\section*{The leaching layer and its conventions}

A resist film lies under immersion water. Its surface layer, of thickness $b$, holds molecules of a photoacid generator that the water can extract. Let $C(t)$ be the number of extractable formula units per volume of this layer, with $C(0)=C_0$. Let $M(t)$ be the number released per area of film since contact began at $t=0$, so that $M(0)=0$. The flux $j(t)$ is the number crossing the interface per area and time, counted positive from resist to water.

Three premises define the model.
\begin{enumerate}
\item The layer is well mixed: $C$ has the same value at every depth in it.
\item The thickness $b$ is constant. Nothing enters from the resist below, and no reaction creates or destroys extractable molecules.
\item The water is clean, and the flux is $j=kC$. The constant $k$ is a transfer velocity referred to the concentration on the resist side.
\end{enumerate}

At each line marked \textbf{Predict}, cover what follows, write down your answer, and then read on.

\section*{Problem 1. What leaves the layer must be missing from it}

Derive the differential equation for $C(t)$ and a conservation law that links $C$ and $M$. Which combination of $b$ and $k$ is a time?

\textbf{Solution.} Take a piece of film of area $A$. Its surface layer has volume $Ab$ and contains $AbC$ extractable molecules. During a short time $dt$ the number $Aj\,dt$ crosses into the water. By the second premise this is the whole change of the content:
\begin{equation}
A b\,dC=-A j\,dt .
\end{equation}

\textbf{Predict.} Two layers have the same $C$ and $k$, but one is twice as thick. How do their fluxes compare, and how do their rates of change of concentration compare?

The flux $kC$ does not contain $b$, so the fluxes are equal. The thicker layer spreads the same loss over twice the volume, so its concentration falls half as fast. Dividing by $A\,dt$ and inserting $j=kC$ shows this:
\begin{equation}
b\,\frac{dC}{dt}=-kC .
\label{eq:balance}
\end{equation}

The released amount grows at the rate $dM/dt=j=-b\,dC/dt$. The sum $bC+M$ therefore has zero derivative and keeps its initial value:
\begin{equation}
bC(t)+M(t)=C_0b .
\label{eq:inventory}
\end{equation}

Since $b$ is a length and $k$ a velocity, the ratio
\begin{equation}
\tau=\frac{b}{k}
\end{equation}
is a time.

\section*{Problem 2. How the concentration falls}

Solve equation~\eqref{eq:balance} with $C(0)=C_0$.

\textbf{Predict.} In equal time intervals, does the layer lose equal amounts or equal fractions of what it still holds?

\textbf{Solution.} The rate of loss is proportional to the present concentration, which suggests an exponential. To prove it, multiply $C$ by $e^{t/\tau}$ and differentiate:
\begin{equation}
\frac{d}{dt}\left(C e^{t/\tau}\right)
=\left(\frac{dC}{dt}+\frac{C}{\tau}\right)e^{t/\tau}=0 .
\end{equation}
The bracket vanishes by equation~\eqref{eq:balance}. The product $Ce^{t/\tau}$ is thus constant, and at $t=0$ it equals $C_0$. Hence
\begin{equation}
C(t)=C_0e^{-t/\tau}=C_0e^{-kt/b}.
\label{eq:conc}
\end{equation}

For an interval of length $d$ this gives $C(t+d)/C(t)=e^{-d/\tau}$, which does not depend on $t$. The layer loses equal fractions in equal times. After one time constant the fraction 0.368 of the initial concentration remains.

\section*{Problem 3. The saturating law}

Find $M(t)$, its initial rate and its final value.

\textbf{Predict.} Of the three parameters $C_0$, $b$ and $k$, which one will be absent from the initial rate, and which one from the final amount?

\textbf{Solution.} At the first instant the flux is set by the concentration at the interface, so the thickness should be absent. After a long time the layer is empty, so the speed of emptying should be absent. The calculation decides. Integrate the flux from the start of contact:
\begin{equation}
M(t)=\int_0^t kC_0e^{-ks/b}\,ds
=kC_0\,\frac{b}{k}\left(1-e^{-kt/b}\right).
\end{equation}
The factor $k$ in front cancels, which leaves
\begin{equation}
M(t)=C_0b\left[1-\exp\left(-\frac{kt}{b}\right)\right].
\label{eq:law}
\end{equation}
The conservation law~\eqref{eq:inventory} gives the same expression when equation~\eqref{eq:conc} is inserted into $M=C_0b-bC$.

The derivative is $dM/dt=kC_0e^{-kt/b}$. Its value at the start and the limit of $M$ for long times are
\begin{equation}
\left.\frac{dM}{dt}\right|_{t=0}=kC_0,
\qquad
\lim_{t\to\infty}M(t)=C_0b .
\label{eq:ends}
\end{equation}
Both predictions hold. A larger $k$ at fixed $C_0$ and $b$ speeds up the release and leaves the final amount unchanged. A larger $b$ at fixed $C_0$ and $k$ raises the final amount and leaves the initial rate unchanged.

\section*{Problem 4. How long a constant rate may be used}

Suppose the initial rate is extended to later times, which gives the linear estimate $M_{\mathrm{lin}}=kC_0t$. Bound its error. Then find the time at which a chosen fraction $f$ of the final amount has been released, for $0<f<1$.

\textbf{Predict.} Is the linear estimate too high or too low?

\textbf{Solution.} The flux falls from its initial value, so the estimate should be too high. Write $x=kt/b$ and start from $e^{-s}\le 1$ for $s\ge 0$. Integration from $0$ to $x$ gives
\begin{equation}
1-e^{-x}\le x .
\end{equation}
Apply this inequality with $s$ in place of $x$ and integrate once more from $0$ to $x$:
\begin{equation}
x-1+e^{-x}\le \frac{x^2}{2}.
\end{equation}
Together the two inequalities enclose the bracket of equation~\eqref{eq:law}:
\begin{equation}
x-\frac{x^2}{2}\le 1-e^{-x}\le x .
\end{equation}
Multiply by $C_0b$ and use $C_0bx=kC_0t$. For $t>0$ the relative excess of the linear estimate then obeys
\begin{equation}
0\le\frac{M_{\mathrm{lin}}-M}{M_{\mathrm{lin}}}\le\frac{kt}{2b}.
\label{eq:excess}
\end{equation}

The straight line $kC_0t$ reaches the final amount $C_0b$ at $t=b/k=\tau$. Beyond this time the linear estimate exceeds the entire initial content of the layer.

For the second question set $M=fC_0b$ in equation~\eqref{eq:law}. Then $e^{-t/\tau}=1-f$, and
\begin{equation}
t_f=-\tau\ln(1-f).
\label{eq:tf}
\end{equation}

\section*{Problem 5. What clean water means}

Replace the third premise. The water is now a well-mixed layer of thickness $H$ that starts clean and keeps all it receives. Its concentration is $C_{\mathrm w}=M/H$. Let $K$ be the ratio $C_{\mathrm w}/C$ at which the net flux vanishes, and take
\begin{equation}
j=k\left(C-\frac{C_{\mathrm w}}{K}\right).
\end{equation}
Find the released amount and state when equation~\eqref{eq:law} returns.

\textbf{Predict.} Which of the two results in equation~\eqref{eq:ends} will survive the change?

\textbf{Solution.} At $t=0$ the water is still clean, so the initial rate should survive. The final amount should drop, because the transfer stops while some molecules are still in the resist.

Conservation gives $C=C_0-M/b$. Insert this and $C_{\mathrm w}=M/H$ into $dM/dt=j$:
\begin{equation}
\frac{dM}{dt}=kC_0-\frac{k}{b}(1+\varepsilon)M,
\qquad
\varepsilon=\frac{b}{KH}.
\end{equation}
The solution with $M(0)=0$, written $M_\varepsilon$, is
\begin{equation}
M_\varepsilon(t)=\frac{C_0b}{1+\varepsilon}
\left[1-\exp\left(-\frac{(1+\varepsilon)kt}{b}\right)\right].
\label{eq:finite}
\end{equation}
Its initial rate is $kC_0$, and its final value is $C_0b/(1+\varepsilon)$.

Now compare with clean water. The rate $dM_\varepsilon/dt=kC_0e^{-(1+\varepsilon)kt/b}$ is at most $kC_0e^{-kt/b}$, so $M_\varepsilon\le M$. The bracket in equation~\eqref{eq:finite} is at least as large as the one in equation~\eqref{eq:law}, so $M_\varepsilon\ge M/(1+\varepsilon)$. For every $t>0$ these give
\begin{equation}
\frac{1}{1+\varepsilon}\le\frac{M_\varepsilon(t)}{M(t)}\le 1 .
\label{eq:clean}
\end{equation}
The saturating law for clean water returns as $\varepsilon\to 0$. The condition compares $b$ with the product $KH$, so a thick water layer and a large $K$ both favour it.

\section*{Problem 6. Contact in several passes}

Return to clean water. An immersion hood passes over the same spot $n$ times and wets it for a time $d$ in each pass. Between passes the spot is dry, nothing leaves the layer, and nothing refills it. Find the amount $m_i$ released in pass $i$ and the total. Then recover $\tau$ and $C_0b$ from $m_1$ and $m_2$.

\textbf{Predict.} Does the total depend on how the wet time is divided into passes?

\textbf{Solution.} Let $q=e^{-d/\tau}$. By equation~\eqref{eq:conc} each pass multiplies the concentration by $q$, and the dry intervals leave it unchanged. Pass $i$ therefore starts with the content $C_0b\,q^{i-1}$ and releases the fraction $1-q$ of it:
\begin{equation}
m_i=C_0b\,(1-q)\,q^{i-1}.
\label{eq:pass}
\end{equation}
In the sum over passes, neighbouring terms cancel:
\begin{equation}
\sum_{i=1}^{n}m_i=C_0b\left(1-q^n\right)
=C_0b\left(1-e^{-nd/\tau}\right)=M(nd).
\label{eq:sum}
\end{equation}
Under these premises the total depends on the accumulated wet time $nd$ and not on its division.

\textbf{Predict.} Two readings $m_1$ and $m_2$ are available. Which combination of them is free of $C_0b$?

The ratio is, since $m_2/m_1=q$. Taking the logarithm gives $\tau$, and $C_0b=m_1/(1-q)$ gives the initial content:
\begin{equation}
\tau=\frac{d}{\ln(m_1/m_2)},
\qquad
C_0b=\frac{m_1^2}{m_1-m_2}.
\label{eq:invert}
\end{equation}

\section*{Problem 7. A sulfonium photoacid generator}

A model resist contains a sulfonium photoacid generator. Its extractable layer has the thickness $b=$ 3~nm, and its time constant is $b/k=$ 5~s. The extractable concentration is assumed to be $C_0=$ 0.03~nm$^{-3}$.
\begin{enumerate}
\item Find $k$, the initial rate and the final amount.
\item Tabulate $M$ and the linear estimate at 1~s, 5~s and 15~s.
\item When has the fraction 0.9 of the final amount been released?
\item Test the premise of clean water for a well-mixed water layer that starts clean and is not renewed, with an assumed thickness $H=$ 1~mm and an assumed ratio $K=$ 1.
\item The spot is wetted in five passes of 1~s each, with fresh clean water in every pass. Find the first two releases and the total.
\end{enumerate}

\textbf{Predict.} Which of the requested results would keep their values if the assumed $C_0$ were doubled?

\textbf{Solution.} The velocity $k$, the time in part 3 and the test in part 4 contain no $C_0$, so they keep their values. Every released amount and every rate is proportional to $C_0$ and would double.

\emph{Part 1.} The transfer velocity is $k=b/\tau=$ 0.600~nm/s. Equation~\eqref{eq:ends} gives the initial rate $kC_0=$ 0.0180~nm$^{-2}$\,s$^{-1}$ and the final amount $C_0b=$ 0.0900~nm$^{-2}$.

\emph{Part 2.} Equation~\eqref{eq:law} and the linear estimate give the following values.

\begin{center}
\begin{tabular}{ccc}
\hline
$t$ (s) & $M$ (nm$^{-2}$) & $kC_0t$ (nm$^{-2}$)\\
\hline
1 & 0.0163 & 0.0180\\
5 & 0.0569 & 0.0900\\
15 & 0.0855 & 0.270\\
\hline
\end{tabular}
\end{center}

At 1~s the relative excess of the linear estimate is 0.0937, below the bound 0.100 from equation~\eqref{eq:excess}. At 5~s, one time constant, the linear estimate equals the final amount. At 15~s it exceeds everything the layer ever held, whereas $M$ stays below $C_0b$.

How long does the constant initial rate remain a fair description of the release? The plot shows $M(t)$ and the linear estimate $kC_0t$ for $b=$ 3~nm, $\tau=$ 5~s and $C_0=$ 0.03~nm$^{-3}$. The curves leave the origin with the same slope but separate well before $t=\tau$, where the straight line crosses the final amount $C_0b$ while $M$ has reached only the fraction 0.632 of it.

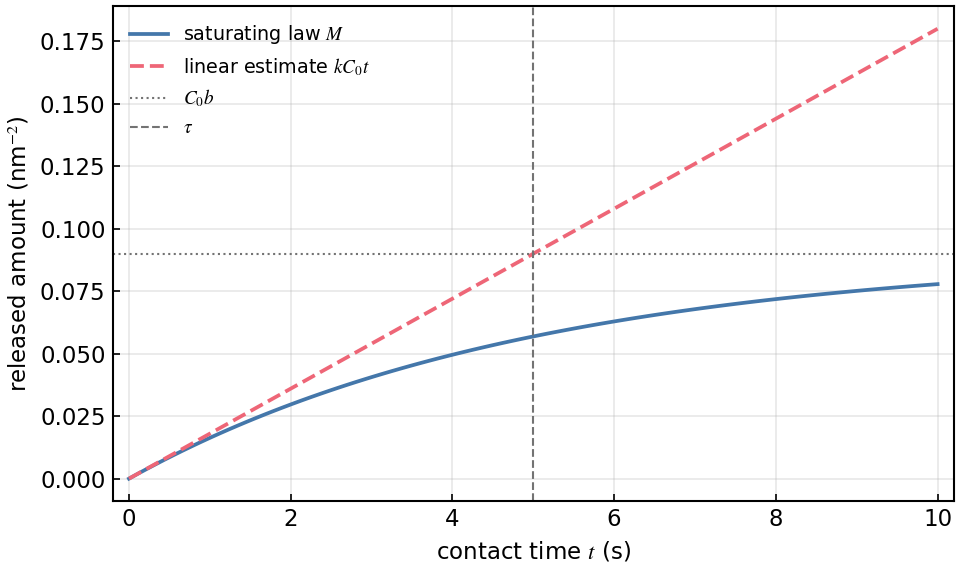

\emph{Part 3.} Equation~\eqref{eq:tf} with $f=$ 0.9 gives $t_f=$ 11.5~s.

\emph{Part 4.} The parameter $\varepsilon=b/(KH)$ is 3 parts per million. By equation~\eqref{eq:clean} the clean-water law overestimates the release into this water layer by at most this fraction of the true model value, at any time after contact begins.

\emph{Part 5.} Equation~\eqref{eq:pass} gives $m_1=$ 0.0163~nm$^{-2}$ and $m_2=$ 0.0134~nm$^{-2}$. The second pass releases less because it starts with a partly emptied layer. By equation~\eqref{eq:sum} the five passes together release 0.0569~nm$^{-2}$, the table value for 5~s of unbroken contact. Inserting $m_1$ and $m_2$ into equation~\eqref{eq:invert} returns $\tau=$ 5~s and $C_0b=$ 0.0900~nm$^{-2}$, in agreement with the given time constant and part 1.

For this layer the saturating law reads
\begin{equation}
M(t)=C_0b\left(1-e^{-t/\tau}\right),
\end{equation}
with $C_0b=$ 0.0900~nm$^{-2}$ and $\tau=$ 5~s. The amplitude rests on the assumed concentration, and the time course follows from the given time constant.